# Oral examination: two diffusion coefficients from one simulation

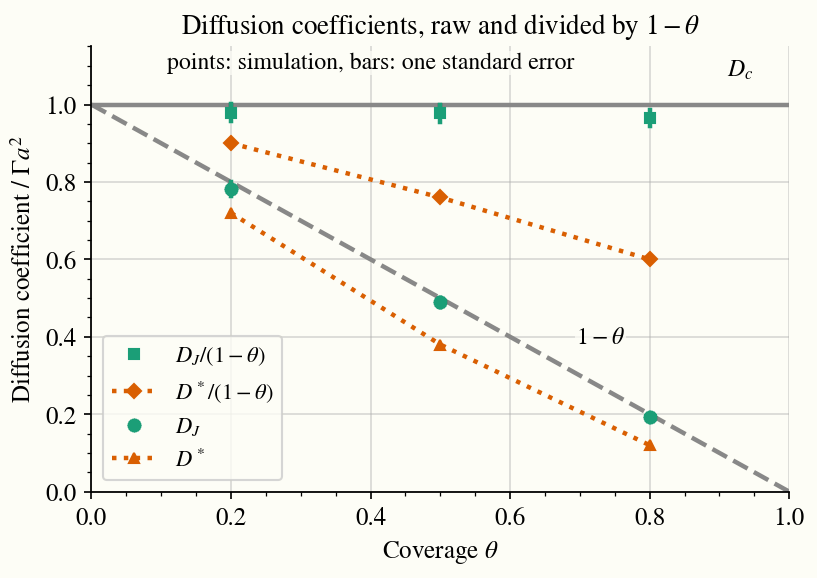

**Examiner:** These points come from lattice Monte Carlo on 16 × 16 periodic sites, with exclusion as the only interaction. What does one step do?

**Student:** It picks a site and one of four directions at random. If the site holds a particle and the target is empty, the particle hops. Otherwise nothing moves, but the clock still advances. With hop rate $\Gamma$ per direction, $4\Gamma N_s t$ attempts on $N_s$ sites make up a time $t$.

**Examiner:** The same hops yield both circles and triangles. How?

**Student:** By the order of summing and squaring. For the tracer coefficient $D^*$, I square each particle's displacement along an axis, then average. For the jump coefficient $D_J$, I first add all $N$ displacements to a total $P$, then use $\langle P^2\rangle/(2Nt)$. The gap between circles and triangles is therefore the cross terms between different particles.

**Examiner:** Their sign?

**Student:** Positive, since the circles lie higher.

**Examiner:** Each point used 2000 runs. You want shorter bars on $D_J$. Which setting do you change?

**Student:** The lattice size. More particles per run, better average.

**Examiner:** The figure has already tried more particles. Go from coverage $\theta=0.2$ to 0.8 and compare the bars on the squares.

**Student:** Four times the particles, and the bars are about equally long. So particle number doesn't help. Of course: each run delivers only one $P$ per axis, however many particles enter it. For a nearly Gaussian $P$, the relative error of $\langle P^2\rangle$ is $\sqrt{2/M}$ with $M$ samples. Two axes and 2000 runs give $\sqrt{2/4000}\approx 0.022$, which fits the bars. To halve them I need 8000 runs.

**Examiner:** Would you expect that to lift the square at 0.8 onto the solid line?

**Student:** Probably closer to it. The exact result is $D_J=\Gamma a^2(1-\theta)$, with $a$ the site spacing, and the square misses by less than two standard errors. That is compatible with scatter.

**Examiner:** Now the time window. The runs stop at $\Gamma t=4$. Suppose you stop almost at once. Where do the diamonds go?

**Student:** Up to the solid line. In so short a time a particle hops at most once, so only blocking counts, and the division by $1-\theta$ removes that. Later, memory enters: the site just vacated is certainly empty, the one ahead perhaps not, so particles tend to return. The diamonds' distance below the line is the memory collected so far, and it grows with crowding over these three coverages.

**Examiner:** And a longer window?

**Student:** The diamonds sink further, towards a long-time limit that these runs don't give. The squares keep their expected height, because the backward tendencies cancel in the total: its mean drift is zero in every configuration.

**Examiner:** So, before you start a production run?

**Student:** I choose the number of runs for $D_J$, and for $D^*$ I extend the window until it stops falling.